**Statement.** Let a full $2^k$ design be run in standard order at equal intervals. The contrast of an $r$-factor interaction is then orthogonal to every polynomial time trend of degree below $r$. If the $k$ factors are relabelled onto $k$ independent columns, each of order at least $r$, their estimated main effects are unchanged by an additive drift of degree below $r$.

### On "standard order" and "contrast"

Number the runs $n=0,\dots,N-1$, with $N=2^k$, and write $n=\sum_{j=1}^k 2^{j-1}b_j$ with binary digits $b_j$. Standard order gives run $n$ the signs $x_j=2b_j-1$, so that $x_1$ alternates fastest. For a set $S$ of $r$ indices, the column $x_S=\prod_{j\in S}x_j$ is said to have order $r$; the empty set gives the constant column. The contrast of a response $y$ is normalised as

$$c_S[y]=\frac1N\sum_{n=0}^{N-1}x_S(n)\,y_n. \tag{1}$$

For nonempty $S$ this is half the difference between the mean responses at $x_S=+1$ and $x_S=-1$. Since $x_j^2=1$, the product of two different columns is a nonconstant column, which sums to zero. The $N$ columns therefore form an orthogonal basis, with $y=\sum_S c_Sx_S$ and $\sum_n y_n^2=N\sum_S c_S^2$.

### On "equal intervals"

Measure time from the middle of the sequence, in units of the interval. Inserting $b_j=(x_j+1)/2$ gives

$$u=n-\frac{N-1}{2}=\sum_{j=1}^k w_jx_j,\qquad w_j=2^{j-2}. \tag{2}$$

Standard order and equal spacing together make time a linear function of the signs.

### On "degree below $r$"

Let the drift $f(u)$ have $r$ continuous derivatives. The sum over runs is a sum over all combinations of signs, so it can be done one sign at a time. Fix every sign except $x_j$, with $j\in S$, and call the rest of $u$ by the name $v$. Then

$$\frac12\sum_{x_j=\pm1}x_j\,f(v+w_jx_j)=\frac12\int_{-w_j}^{w_j}f'(v+t)\,dt,$$

which is $w_j$ times a mean of $f'$. Repeating this for each index in $S$, and averaging over the remaining signs, gives

$$c_S[f]=\Big(\prod_{j\in S}w_j\Big)\,\big\langle f^{(r)}\big\rangle, \tag{3}$$

where the brackets denote an average with nonnegative weights over points with $|u|\le(N-1)/2$.

A polynomial of degree below $r$ has $f^{(r)}=0$, which proves the orthogonality. For $f=u^r$ the contrast is $r!\prod_{j\in S}w_j$, which is not zero, so the degree cannot be raised. For a drift that is not a polynomial, (3) bounds $|c_S[f]|$ by $\max|f^{(r)}|\prod_{j\in S}w_j$.

### On "relabelling" and "independent"

Relabelling means setting the level $z_F=\pm1$ of each physical factor $F$ by a chosen column. The chosen columns are independent if no product of a nonempty subset of them is constant. If such a product is constant, the settings that violate it never occur: for $k=3$, the columns $x_{12},x_{13},x_{23}$ multiply to $+1$ and give four distinct settings. If none is constant, the indicator $\prod_F(1\pm z_F)/2$ of any setting expands into $1/N$ plus nonconstant columns. Its sum over the runs is then 1, so each setting occurs once.

From here on take $k=4$, $N=16$ and $(w_1,w_2,w_3,w_4)=(\tfrac12,1,2,4)$, with

$$z_A=x_{234},\quad z_B=x_{134},\quad z_C=x_{124},\quad z_D=x_{123}. \tag{4}$$

The products of two of these are the six second-order columns, for instance $z_Az_B=x_{12}$ and $z_Cz_D=x_{34}$. The products of three are the four first-order columns, for instance $z_Bz_Cz_D=x_1$. The product of all four is $x_{1234}$. No product is constant, so the design is a full factorial, and by (3) its main effects are immune to quadratic drift.

The drift now falls on the interactions of the physical factors: a linear trend reaches the three-factor interactions, and a quadratic trend reaches the two-factor ones. There is a single column of order 4, so no relabelling makes all four main effects immune to every cubic.

### On "additive"

Consider a model sputter tool whose factors are power ($A$), pressure ($B$), target-to-substrate distance ($C$) and substrate bias ($D$). Each run is assumed to consume the same amount of target, so that $u$ measures erosion as well as time. The deposition rate $R_n$ is assumed to be a product of one function of each factor and one function of erosion, the last with a quadratic logarithm:

$$y_n=\ln\frac{R_n}{R_{\rm ref}}=\mu+\sum_F\beta_Fz_F+g_1u+g_2(u^2-V_1)+\varepsilon_n. \tag{5}$$

Here $R_{\rm ref}$ = 1 nm/s, and $V_1=\sum_jw_j^2$ = 21.25 is the mean of $u^2$. The errors $\varepsilon_n$, which include rounding, are assumed uncorrelated, with zero mean and a common unknown variance $\sigma^2$. To first order they are the relative errors of the rates.

Squaring (2) gives

$$u^2-V_1=\sum_{i<j}q_{ij}\,x_ix_j,\qquad q_{ij}=2w_iw_j. \tag{6}$$

This shows why the logarithm is taken. The rate itself contains products of a factor with the drift, such as $z_Au^2$. By (6) that term contains $q_{12}x_{234}x_1x_2=q_{12}z_B$, so it would be counted as a main effect of $B$.

### The readings

The following rates were made for the exercise and are rounded to three decimals. The unknowns are $\mu$, the four $\beta_F$, $g_1$, $g_2$ and $\sigma$.

| $n$ | $A\,B\,C\,D$ | $R_n$ (nm/s) | $n$ | $A\,B\,C\,D$ | $R_n$ (nm/s) |
|---|---|---|---|---|---|
| 0 | − − − − | 0.507 | 8 | + + + − | 0.502 |
| 1 | − + + + | 0.427 | 9 | + − − + | 0.608 |
| 2 | + − + + | 0.555 | 10 | − + − + | 0.464 |
| 3 | + + − − | 0.580 | 11 | − − + − | 0.429 |
| 4 | + + − + | 0.584 | 12 | − − + + | 0.435 |
| 5 | + − + − | 0.540 | 13 | − + − − | 0.448 |
| 6 | − + + − | 0.416 | 14 | + − − − | 0.578 |
| 7 | − − − + | 0.500 | 15 | + + + + | 0.487 |

### From the readings to the parameters

Equation (1) turns the sixteen logarithms into sixteen contrasts. Their expectations follow from inserting (2), (4) and (6) into (5).

| $S$ | expectation | $10^3c_S$ | $S$ | expectation | $10^3c_S$ |
|---|---|---|---|---|---|
| empty | $\mu$ | -693.25 | 12 | $g_2$ | 0.46 |
| 234 | $\beta_A$ | 100.50 | 13 | $2g_2$ | -1.36 |
| 134 | $\beta_B$ | -30.52 | 14 | $4g_2$ | -0.41 |
| 124 | $\beta_C$ | -59.30 | 23 | $4g_2$ | -1.11 |
| 123 | $\beta_D$ | 7.23 | 24 | $8g_2$ | -2.52 |
| 1 | $g_1/2$ | -3.17 | 34 | $16g_2$ | -2.60 |
| 2 | $g_1$ | -4.95 | all | 0 | 1.42 |
| 3 | $2g_1$ | -10.17 | | | |
| 4 | $4g_1$ | -19.75 | | | |

By orthogonality, the sum of squared residuals is $N$ times the sum of the squared differences between the contrasts and their expectations. Each contrast involves at most one parameter, so least squares separates. The estimates $\hat\mu$ and $\hat\beta_F$ are the corresponding contrasts themselves, and

$$\hat g_1=\frac{1}{V_1}\sum_jw_jc_j,\qquad \hat g_2=\frac{1}{V_2}\sum_{i<j}q_{ij}c_{ij}, \tag{7}$$

with $V_2=\sum_{i<j}q_{ij}^2$ = 357. The readings give $\hat g_1$ = −0.00498 and $\hat g_2$ = −1.96 × 10⁻⁴.

### How the errors carry through

For two columns $S$ and $T$, (1) gives

$$\operatorname{Cov}(c_S,c_T)=\frac{\sigma^2}{N^2}\sum_nx_S(n)x_T(n)=\frac{\sigma^2}{N}\,\delta_{ST}.$$

The seven estimates use disjoint sets of contrasts and are therefore uncorrelated, with

$$\operatorname{Var}\hat\beta_F=\frac{\sigma^2}{N},\qquad \operatorname{Var}\hat g_1=\frac{\sigma^2}{NV_1},\qquad \operatorname{Var}\hat g_2=\frac{\sigma^2}{NV_2}. \tag{8}$$

The main effects have the variance that they would have without any drift terms in the model.

The four first-order contrasts leave 3 degrees of freedom after the fit, the six second-order contrasts leave 5, and $c_{1234}$ supplies 1. An unbiased estimate of $\sigma^2$ is thus

$$s^2=\frac N9\Big[\sum_j(c_j-w_j\hat g_1)^2+\sum_{i<j}(c_{ij}-q_{ij}\hat g_2)^2+c_{1234}^2\Big].$$

The readings give $s$ = 0.00309. With $s$ in place of $\sigma$, the standard errors are 7.7 × 10⁻⁴ for each $\hat\beta_F$, 1.7 × 10⁻⁴ for $\hat g_1$ and 4.1 × 10⁻⁵ for $\hat g_2$. Each of these six estimates lies more than three standard errors from zero.

The fitted drift $\hat g_1u+\hat g_2(u^2-V_1)$ falls ever more steeply with the erosion $u$, so it lies below its linear part at both ends of the sequence and above it in the middle. The points are the sixteen readings with the mean and the main effects removed, $y_n-\hat\mu-\sum_F\hat\beta_Fz_F$. Their scatter about the fitted drift is what $s$ = 0.00309 measures.

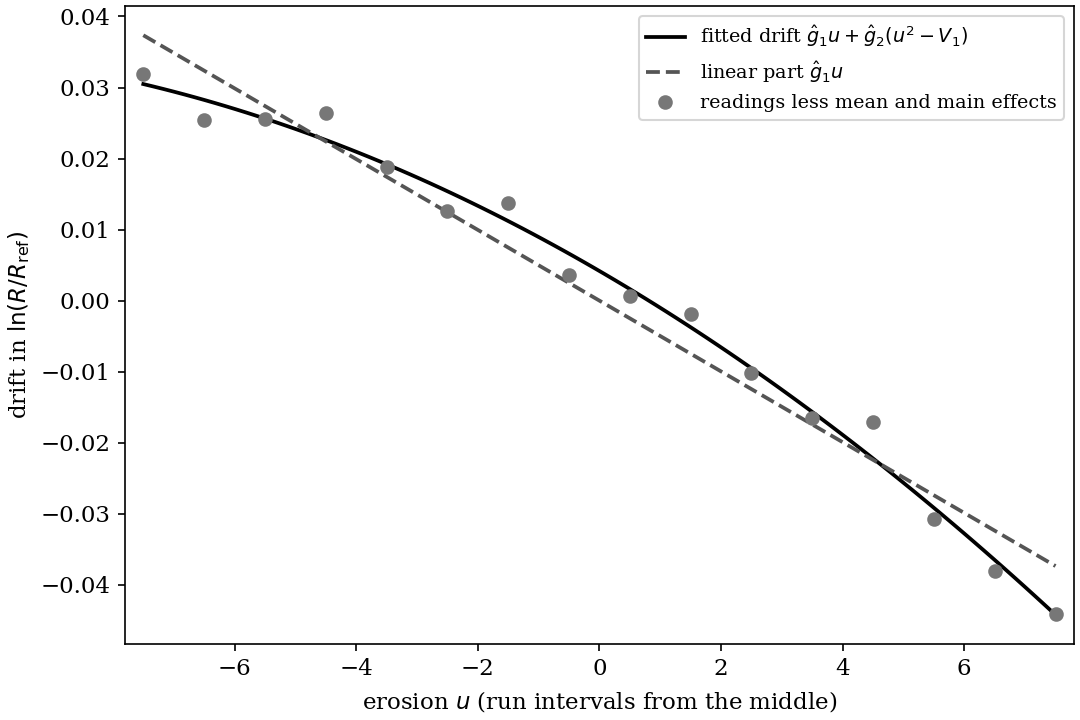

Switching a factor from low to high multiplies the rate by $e^{2\beta_F}$. To first order, the standard error of this ratio is $2e^{2\hat\beta_F}s/\sqrt N$.

| Factor | Change of rate (%) | Standard error (percentage points) |
|---|---|---|
| $A$ | 22.26 | 0.19 |
| $B$ | -5.92 | 0.15 |
| $C$ | -11.18 | 0.14 |
| $D$ | 1.46 | 0.16 |

The quadratic term is the same in the first and last runs, so erosion multiplies the rate at fixed settings by $e^{15g_1}$ between them. The first-order standard error of this ratio is $15e^{15\hat g_1}s/\sqrt{NV_1}$. The model target loses (7.20 ± 0.23) % of its rate over the sequence.

### What the relabelling has prevented

With the assignment $z_A=x_1,\dots,z_D=x_4$, the contrast of $D$ would have the expectation $\beta_D+4g_1$. The inferred parameters put this at −0.0127, whereas $\hat\beta_D$ = 0.00723. Read as a main effect, that contrast would give the substrate bias the wrong sign in this model.

### On the interactions left out of the model

Interactions of the physical factors occupy columns of order 1, 2 and 4. They leave the $\hat\beta_F$ unchanged, but they enter the drift estimates and $s$. A term $\gamma z_Cz_D$ lies on $x_{34}$ and, by (7), shifts $\hat g_2$ by $q_{34}\gamma/V_2$, which is 0.0448 times $\gamma$. If all six two-factor interactions are left free, every second-order contrast has an unknown of its own, and these runs cannot determine $g_2$.

### On a drift of degree equal to $r$

Cubing (2) gives

$$u^3=\sum_jw_j(3V_1-2w_j^2)\,x_j+6\sum_{i<j<l}w_iw_jw_l\,x_ix_jx_l.$$

Define $W=\sum_jw_j^4/V_1$ and $\kappa=3V_1-2W$, and add to (5) the term $g_3(u^3-\kappa u)$, where

$$u^3-\kappa u=\sum_jp_jx_j+\sum_Ft_Fz_F,\qquad p_j=2w_j(W-w_j^2).$$

Here $t_F$ is 6 times the product of the three $w_j$ in the column of $F$. The cubic term biases $\hat\beta_F$ by $t_Fg_3$. It leaves $\hat g_1$ unbiased, because $\sum_jw_jp_j=0$.

Each third-order contrast already has a free $\beta_F$, so least squares takes $g_3$ from the first-order contrasts. With $V_3=\sum_jp_j^2$ = 2608.65,

$$\hat g_3=\frac1{V_3}\sum_jp_jc_j,\qquad \tilde\beta_F=\hat\beta_F-t_F\hat g_3.$$

The two terms of the corrected estimate $\tilde\beta_F$ use different contrasts, so their variances add:

$$\operatorname{Var}\hat g_3=\frac{\sigma^2}{NV_3},\qquad \operatorname{Var}\tilde\beta_F=\frac{\sigma^2}{N}\Big(1+\frac{t_F^2}{V_3}\Big). \tag{9}$$

The extra parameter removes $NV_3\hat g_3^2$ from the sum of squared residuals and takes one degree of freedom. The estimate of $\sigma^2$ becomes $(9s^2-NV_3\hat g_3^2)/8$, which is used for the standard errors below.

| Factor | $t_F$ | $10^3\tilde\beta_F$ | $10^3\times$ standard error | $1+t_F^2/V_3$ |
|---|---|---|---|---|
| $A$ | 48 | 100.86 | 1.11 | 1.88 |
| $B$ | 24 | -30.34 | 0.89 | 1.22 |
| $C$ | 12 | -59.21 | 0.83 | 1.06 |
| $D$ | 6 | 7.28 | 0.81 | 1.01 |

The uncorrected estimate has the mean squared error $\sigma^2/N+t_F^2g_3^2$. Comparison with (9) shows that the correction lowers the mean squared error precisely when $|g_3|>\sigma/\sqrt{NV_3}$, a threshold common to all four factors. The readings give $\hat g_3$ = −7.5 × 10⁻⁶ with a standard error of 1.6 × 10⁻⁵. The estimate is smaller in magnitude than its standard error, so these data do not resolve a cubic term.

### On unequal steps of erosion

Return to the quadratic drift $f$ of (5), and let run $n$ take place at $u+\delta_n$, with $|\delta_n|\le\delta$. The pattern $\delta_n=\delta z_D(n)$ adds $(g_1+2g_2u)\delta z_D+g_2\delta^2$ to the response. Since $u$ and $z_D$ each have zero mean, this shifts $\hat\beta_D$ by $g_1\delta$, so even the linear part of the drift now reaches a main effect.

For an arbitrary pattern, the mean value theorem limits the change of each $y_n$ to $\delta\max|f'|$. By (1) the same limit holds for each contrast:

$$|\Delta\hat\beta_F|\le\delta\,\big[\,|g_1|+|g_2|(N-1+2\delta)\,\big].$$

For an assumed $\delta$ = 0.05 of one step and the inferred drift, the bound is 4.0 × 10⁻⁴, which is below the standard error of 7.7 × 10⁻⁴ of the main effects.